# The zero-energy assumption in the Bessel limit of hydrogenic radial functions

## Problem

A nonrelativistic, spinless electron is bound to a fixed point charge $Ze$. For fixed $l$ and $r$ and large $n$, its radial function approaches

$$R_{nl}(r)\simeq\left(\frac{2}{n^3a^2r}\right)^{1/2}J_{2l+1}\!\left(\sqrt{8r/a}\right),\qquad a=\frac{a_0}{Z},\tag{1}$$

where $a_0$ is the Bohr radius and $J_\mu$ a Bessel function. This limit rests on the assumption that the binding energy may be set to zero near the nucleus.

(a) Show where the assumption enters.

(b) Drop it and derive the first correction to $R_{nl}$.

(c) Find the displacement of the inner nodes, and from it the range of $r$ in which (1) places them correctly.

(d) Find the first correction to the Lyman oscillator strengths, $1s\to np$.

(e) Compare with the closed form and give the size of the correction.

(f) Continue the result through the photoionisation threshold of hydrogen.

**Conventions.** Lengths are measured by $x=r/a$, and energies by $\varepsilon$, with $E=\varepsilon Z^2E_h/2$ and $E_h$ the hartree. Bound states have $\varepsilon=-1/n^2$, and continuum states have $\varepsilon=\kappa^2>0$. Radial functions are real and positive near the origin. For a bound state, $u=a^{1/2}rR$ obeys $\int_0^\infty u^2\,dx=1$. Radiation is treated in the electric dipole approximation and in first-order perturbation theory. Cross sections and photon energies are evaluated for $Z=1$.

## Solution

### (a) Where the assumption enters

The radial equation is

$$(\mathcal L+\varepsilon)\,u=0,\qquad \mathcal L=\frac{d^2}{dx^2}+\frac2x-\frac{l(l+1)}{x^2}.\tag{2}$$

Its normalised bound solutions are

$$u_{nl}=\frac{2x}{n^2(2l+1)!}\sqrt{\frac{(n+l)!}{(n-l-1)!}}\left(\frac{2x}{n}\right)^{l}e^{-x/n}\,{}_1F_1\!\left(l+1-n;\,2l+2;\,\frac{2x}{n}\right).$$

The ratio of factorials is a product of $2l+1$ consecutive integers centred on $n$. Pairing $n-k$ with $n+k$ turns it into $n^{2l+1}A_l$, so that

$$u_{nl}=n^{-3/2}A_l^{1/2}\,w,\qquad A_l=\prod_{k=1}^{l}\left(1+k^2\varepsilon\right),\tag{3}$$

with $A_0=1$ and

$$w=\frac{(2x)^{l+1}}{(2l+1)!}\,e^{-x/n}\,{}_1F_1\!\left(l+1-n;\,2l+2;\,\frac{2x}{n}\right).\tag{4}$$

The function $w(x,\varepsilon)$ is the solution of (2) that starts as $(2x)^{l+1}/(2l+1)!$. This initial behaviour does not contain $\varepsilon$, and (2) is linear in $\varepsilon$. By the theorem on the parameter dependence of linear differential equations, $w$ is therefore an entire function of $\varepsilon$ at fixed $x$.

Apart from the factor $n^{-3/2}$, all dependence on $n$ in (3) comes through $\varepsilon$. The assumption $\varepsilon=0$ thus enters at two points:

1. **Shape.** Equation (2) becomes $\mathcal Lw_0=0$. With $z=\sqrt{8x}$ and $w_0=(z/2)\,y(z)$, this is Bessel's equation of order $2l+1$ for $y$. The initial behaviour selects $w_0=\sqrt{2x}\,J_{2l+1}(z)$.
2. **Normalisation.** The product $A_l$ becomes 1.

Together they give $u_{nl}\simeq n^{-3/2}\sqrt{2x}\,J_{2l+1}(z)$, which is (1). The nodes then lie at $r=aj^2/8$, where $j$ is a positive zero of $J_{2l+1}$, independently of $n$. A matrix element between this state and a fixed state scales as $n^{-3/2}$, provided the fixed state decays fast enough for the limit to be taken under the integral.

### (b) First correction to the radial function

Write $w=w_0+\varepsilon w_1+O(\varepsilon^2)$. The terms of first order in (2) give

$$\mathcal Lw_1=-w_0.\tag{5}$$

Since $w_0$ already carries the whole coefficient of $x^{l+1}$, the function $w_1$ must vanish faster than $x^{l+1}$ at the origin.

To solve (5), introduce

$$g_k=(2x)^{(k+1)/2}J_{2l+1+k}(z)=\sum_{m=0}^{\infty}\frac{(-1)^m(2x)^{l+1+k+m}}{m!\,(2l+1+k+m)!},$$

so that $g_0=w_0$. The derivative and centrifugal parts of $\mathcal L$ turn $x^q$ into $(q-l-1)(q+l)\,x^{q-2}$. The Coulomb part turns it into $2x^{q-1}$. When equal powers are collected, the two contributions combine through $(k+m)-m=k$, and the series that remains is that of $g_{k-1}$:

$$\mathcal Lg_k=\frac{2k}{x}\,g_{k-1}.\tag{6}$$

The Bessel recurrence $J_{\mu-1}+J_{\mu+1}=(2\mu/z)J_\mu$ takes the form

$$g_{k+1}=(2l+1+k)\,g_k-2x\,g_{k-1}.\tag{7}$$

Use (7) with $k=1$, and then (6) with $k=2$ and $k=3$:

$$g_0=\frac{l+1}{x}\,g_1-\frac{g_2}{2x}=\mathcal L\left[\frac{l+1}{4}\,g_2-\frac{1}{12}\,g_3\right].$$

Comparison with (5) gives

$$w_1=-\frac{l+1}{4}\,g_2+\frac1{12}\,g_3.\tag{8}$$

This function starts as $x^{l+3}$ and meets the condition at the origin. The homogeneous solutions start as $x^{l+1}$ and $x^{-l}$, so neither can be added.

For the normalisation, the sum of the first $l$ squares gives

$$A_l^{1/2}=1+\frac{l(l+1)(2l+1)}{12}\,\varepsilon+O(\varepsilon^2).$$

Setting $\varepsilon=-1/n^2$ yields, at fixed $l$ and $r$,

$$\boxed{R_{nl}=\left(\frac{2}{n^3a^2r}\right)^{1/2}\left[J_{2l+1}(z)+\frac{B_l(z)}{n^2}+O(n^{-4})\right]}\tag{9}$$

with

$$B_l(z)=-\frac{l(l+1)(2l+1)}{12}\,J_{2l+1}(z)+\frac{(l+1)z^2}{16}\,J_{2l+3}(z)-\frac{z^3}{96}\,J_{2l+4}(z).$$

The first term of $B_l$ corrects the normalisation, and the other two correct the shape. No term of relative order $1/n$ occurs, because the expansion parameter is the energy.

### (c) Nodes and range of validity

Let $x_0=j^2/8$ be a node of $g_0$. There (7) gives

$$g_2=(2l+2)\,g_1,\qquad g_3=\left[(2l+2)(2l+3)-2x_0\right]g_1,$$

and (8) reduces to $w_1=-\left[x_0+l(l+1)\right]g_1/6$. Differentiating the series for $g_0$ gives $g_0'=[(l+1)g_0-g_1]/x$, which equals $-g_1/x_0$ at the node. The displaced node obeys $g_0'\,\delta x+\varepsilon w_1=0$ to first order, so

$$\boxed{\delta x=\frac{x_0\left[x_0+l(l+1)\right]}{6n^2}.}\tag{10}$$

The shift is positive: binding moves the nodes outward. For the first three nodes of the $10p$ state the positions, in units of $a$, are:

| Node | Bessel limit $x_0$ | Corrected, $x_0+\delta x$ | Zero of (4) |
|---|---|---|---|
| 1 | 5.088 | 5.148 | 5.150 |
| 2 | 11.910 | 12.186 | 12.200 |
| 3 | 21.174 | 21.992 | 22.066 |

The range of validity follows from (10) when the shift is expressed in $z$, where the spacing of the zeros tends to $\pi$:

$$\delta z=\frac{z\,\delta x}{2x_0}=\frac{\sqrt{2x_0}\,\left[x_0+l(l+1)\right]}{6n^2}.$$

For $x_0\gg l(l+1)$ this grows as $x_0^{3/2}/n^2$. The condition $r\ll n^2a$ makes the energy term in (2) small beside the Coulomb term. To keep the shift of a node small beside the spacing of the nodes, the stronger condition

$$r\ll n^{4/3}a$$

is required at fixed $l$.

### (d) Lyman oscillator strengths

Summed over the magnetic sublevels of the final state, the absorption oscillator strength is

$$f_n=\frac{2m_e}{3\hbar^2}\,(E_n-E_1)\left(\int_0^\infty R_{n1}R_{10}\,r^3\,dr\right)^2.$$

Here $2m_e(E_n-E_1)/\hbar^2=(1+\varepsilon)/a^2$, the ground state is $u_{10}=2xe^{-x}$, and $A_1=1+\varepsilon$. Inserting (3) gives

$$n^3f_n=G(\varepsilon)\equiv\frac13(1+\varepsilon)^2M(\varepsilon)^2,\qquad M=\int_0^\infty 2x^2e^{-x}\,w\,dx,\tag{11}$$

with $l=1$ in $w$. The length $a$ has cancelled, so $f_n$ is independent of $Z$. The transition energy is a third point at which the assumption $\varepsilon=0$ enters: it supplies one factor $1+\varepsilon$, and the normalisation supplies the other.

The expansion of $M$ requires the integrals $I_k=\int_0^\infty2x^2e^{-x}g_k\,dx$. Integrating the Bessel series term by term gives, for $p>0$,

$$\int_0^\infty e^{-px}(2x)^{\mu/2}J_\mu\!\left(\sqrt{8x}\right)dx=2^\mu p^{-\mu-1}e^{-2/p}.$$

For $l=1$ one has $2x^2g_k=x\,(2x)^{\mu/2}J_\mu$ with $\mu=k+3$. Applying $-d/dp$ at $p=1$ supplies the extra factor $x$:

$$I_k=2^{k+3}(k+2)\,e^{-2}.$$

Hence $I_0=16e^{-2}$, $I_2=8I_0$ and $I_3=20I_0$. With (8),

$$M=I_0+\varepsilon\left(-\frac{I_2}{2}+\frac{I_3}{12}\right)+O(\varepsilon^2)=16e^{-2}\left[1-\frac73\,\varepsilon+O(\varepsilon^2)\right].\tag{12}$$

The contributions to the relative change of $n^3f_n$ are:

| Source | Factor in (11) | Coefficient of $1/n^2$ |
|---|---|---|
| Transition energy | $1+\varepsilon$ | $-1$ |
| Normalisation | $A_1$ | $-1$ |
| Shape of the radial function | $M^2$ | $+14/3$ |

The shape term outweighs the other two and sets the sign of the total:

$$\boxed{f_n=\frac{G_0}{n^3}\left[1+\frac{8}{3n^2}+O(n^{-4})\right],\qquad G_0=\frac{2^8}{3e^4}.}\tag{13}$$

Numerically, $G_0=$ 1.563.

### (e) Comparison with the closed form

For $\operatorname{Re}\lambda>\max(0,\operatorname{Re}q)$ and $b>0$, Kummer's function has the Laplace transform

$$\int_0^\infty x^{b-1}e^{-\lambda x}\,{}_1F_1(c;b;qx)\,dx=\Gamma(b)\,\lambda^{c-b}(\lambda-q)^{-c}.$$

Take $b=4$, $c=2-n$, $q=2/n$ and $\lambda=p+1/n$. Then (4) gives

$$\int_0^\infty x\,e^{-px}\,w\,dx=4\left(p+\frac1n\right)^{-n-2}\left(p-\frac1n\right)^{n-2}.$$

Applying $-2\,d/dp$ at $p=1$ produces $M$, and (11) then gives $G$:

$$M=\frac{16}{(1-n^{-2})^3}\left(\frac{n-1}{n+1}\right)^{n},\qquad n^3f_n=\frac{2^8}{3(1-n^{-2})^4}\left(\frac{n-1}{n+1}\right)^{2n}.\tag{14}$$

Since $n\ln[(n-1)/(n+1)]=-2-2/(3n^2)-\dots$, the expansion of this $M$ reproduces (12). That confirms the interchange of expansion and integration made in (d).

Expanding both logarithms in $\ln G$ to all orders gives, for $|\varepsilon|<1$,

$$\ln\frac{G}{G_0}=\sum_{k=1}^{\infty}\frac{4(k+1)}{k(2k+1)}\,(-\varepsilon)^k,\tag{15}$$

and therefore

$$\frac{G}{G_0}=1+\frac{8}{3n^2}+\frac{214}{45n^4}+\dots$$

The series converges for every Lyman line, since $|\varepsilon|\le1/4$.

Define the Bessel-limit value $f_n^{(0)}=G_0/n^3$ and the corrected value $f_n^{(1)}=f_n^{(0)}[1+8/(3n^2)]$. Every term of (15) is positive for a bound state. Both values therefore lie below $f_n$, and both relative shortfalls, $1-f_n^{(0)}/f_n$ and $1-f_n^{(1)}/f_n$, decrease as $n$ rises.

| $n$ | $f_n$ from (14) | $f_n^{(0)}$ | $f_n^{(1)}$ | Shortfall of $f_n^{(0)}$ (%) | Shortfall of $f_n^{(1)}$ (%) |
|---|---|---|---|---|---|
| 2 | 0.4162 | 0.1954 | 0.3256 | 53.1 | 21.8 |
| 3 | 0.07910 | 0.05789 | 0.07504 | 26.8 | 5.14 |
| 5 | 0.01394 | 0.01250 | 0.01384 | 10.3 | 0.726 |
| 10 | 0.001605 | 0.001563 | 0.001605 | 2.64 | 0.0470 |
| 20 | 1.967 × 10⁻⁴ | 1.954 × 10⁻⁴ | 1.967 × 10⁻⁴ | 0.665 | 0.00296 |

The first correction is 66.7 % of the leading term for $n=2$ and 2.67 % of it for $n=10$. The Bessel limit comes within 1 % of $f_n$ from $n=$ 17 onward. With the first correction, the same accuracy is reached from $n=$ 5 onward.

### (f) Continuation through the threshold

The level spacing is $dE/dn=Z^2E_h/n^3$, or $d\varepsilon/dn=2/n^3$. Below threshold, the oscillator strength per unit $\varepsilon$ is accordingly defined as

$$f_n\,\frac{dn}{d\varepsilon}=\frac12\,G(\varepsilon).\tag{16}$$

Above threshold, the state normalised to $\delta(\varepsilon-\varepsilon')$ is $u_\varepsilon=F_l/\sqrt{\pi\kappa}$. Here $F_l$ is the regular Coulomb function of unit asymptotic amplitude, which starts as

$$F_l\simeq\frac{2^l e^{\pi/(2\kappa)}\,|\Gamma(l+1+i/\kappa)|}{(2l+1)!}\,(\kappa x)^{l+1}.$$

The identity $|\Gamma(l+1+i/\kappa)|^2=\kappa^{-2l}A_l\,(\pi/\kappa)/\sinh(\pi/\kappa)$ and the initial behaviour of $w$ then give

$$u_\varepsilon=\left[\frac{A_l}{2\left(1-e^{-2\pi/\kappa}\right)}\right]^{1/2}w(x,\varepsilon).$$

Repeating the steps that led to (11), and replacing $1/n$ by $i\kappa$ in (14), yields

$$\frac{df}{d\varepsilon}=\frac{G(\varepsilon)}{2\left(1-e^{-2\pi/\kappa}\right)},\qquad G=\frac{2^8}{3}\,\frac{e^{-(4/\kappa)\arctan\kappa}}{(1+\kappa^2)^4}.\tag{17}$$

The factor $e^{-2\pi/\kappa}$ vanishes with all its derivatives as $\varepsilon\to0^+$. Thus (16) and (17) share the expansion

$$\frac{df}{d\varepsilon}=\frac{G_0}{2}\left[1-\frac83\,\varepsilon+O(\varepsilon^2)\right].$$

The Bessel limit fixes the common value at threshold, and the first correction fixes the common slope.

The Thomas–Reiche–Kuhn sum rule checks the relative normalisation of the two parts. The lines, taken from (14) up to $n=20$ and from (13) beyond, contribute 0.5650. The integral of (17) contributes 0.4350. The total is 1, as the rule requires.

With $\alpha$ the fine-structure constant, the photoionisation cross section at photon energy $\hbar\omega=(1+\varepsilon)Z^2E_h/2$ is

$$\sigma=\frac{2\pi^2\alpha\hbar^2}{m_e}\,\frac{df}{dE}=4\pi^2\alpha a^2\,\frac{df}{d\varepsilon}.$$

Near threshold it is therefore

$$\boxed{\sigma=\sigma_0\left[1-\frac83\,\varepsilon+O(\varepsilon^2)\right],\qquad\sigma_0=\frac{2^9\pi^2}{3e^4}\,\alpha a^2.}\tag{18}$$

For hydrogen with a fixed nucleus, the threshold lies at 13.61 eV and $\sigma_0=$ 6.30 × 10⁻¹⁸ cm². The cross section initially falls by 1.24 × 10⁻¹⁸ cm² per eV. The table compares the constant $\sigma_0$ and the linear form (18) with the cross section from (17); errors are relative to the latter.

| $\varepsilon$ | $\hbar\omega$ (eV) | $\sigma/\sigma_0$ from (17) | $1-8\varepsilon/3$ | Excess of $\sigma_0$ (%) | Shortfall of (18) (%) |
|---|---|---|---|---|---|
| 0.01 | 13.74 | 0.9738 | 0.9733 | 2.69 | 0.0481 |
| 0.04 | 14.15 | 0.9005 | 0.8933 | 11.0 | 0.797 |
| 0.1 | 14.97 | 0.7746 | 0.7333 | 29.1 | 5.33 |

The error of the zero-energy assumption vanishes at threshold and changes sign there. The single term $-8\varepsilon/3$ raises the Lyman strengths above $G_0/n^3$ and lowers the photoionisation cross section below $\sigma_0$.

The ratio $G(\varepsilon)/G_0$ from (15) is plotted against $\varepsilon$: below threshold it passes through the Lyman values $n^3f_n/G_0$, marked for $n=2$ to $10$, and above threshold it equals $\sigma/\sigma_0$ apart from the factor $1-e^{-2\pi/\kappa}$, which is indistinguishable from 1 in this range. The constant Bessel limit crosses this smooth curve at threshold. The first correction, $1-8\varepsilon/3$, is the tangent there and lies below the curve on both sides.

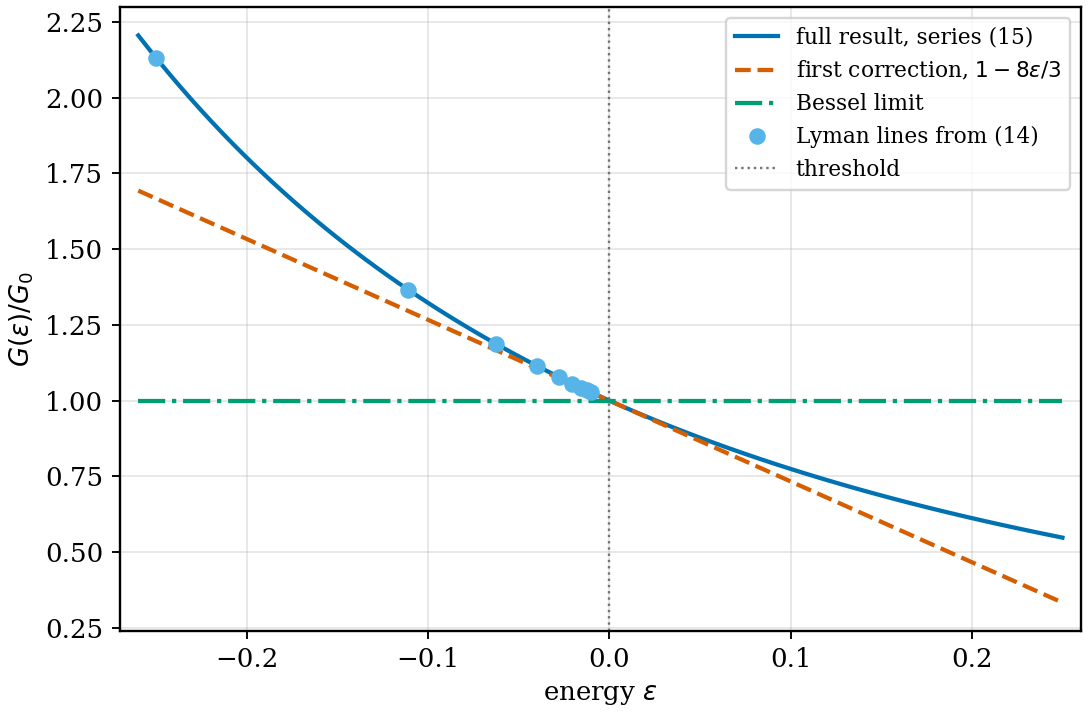

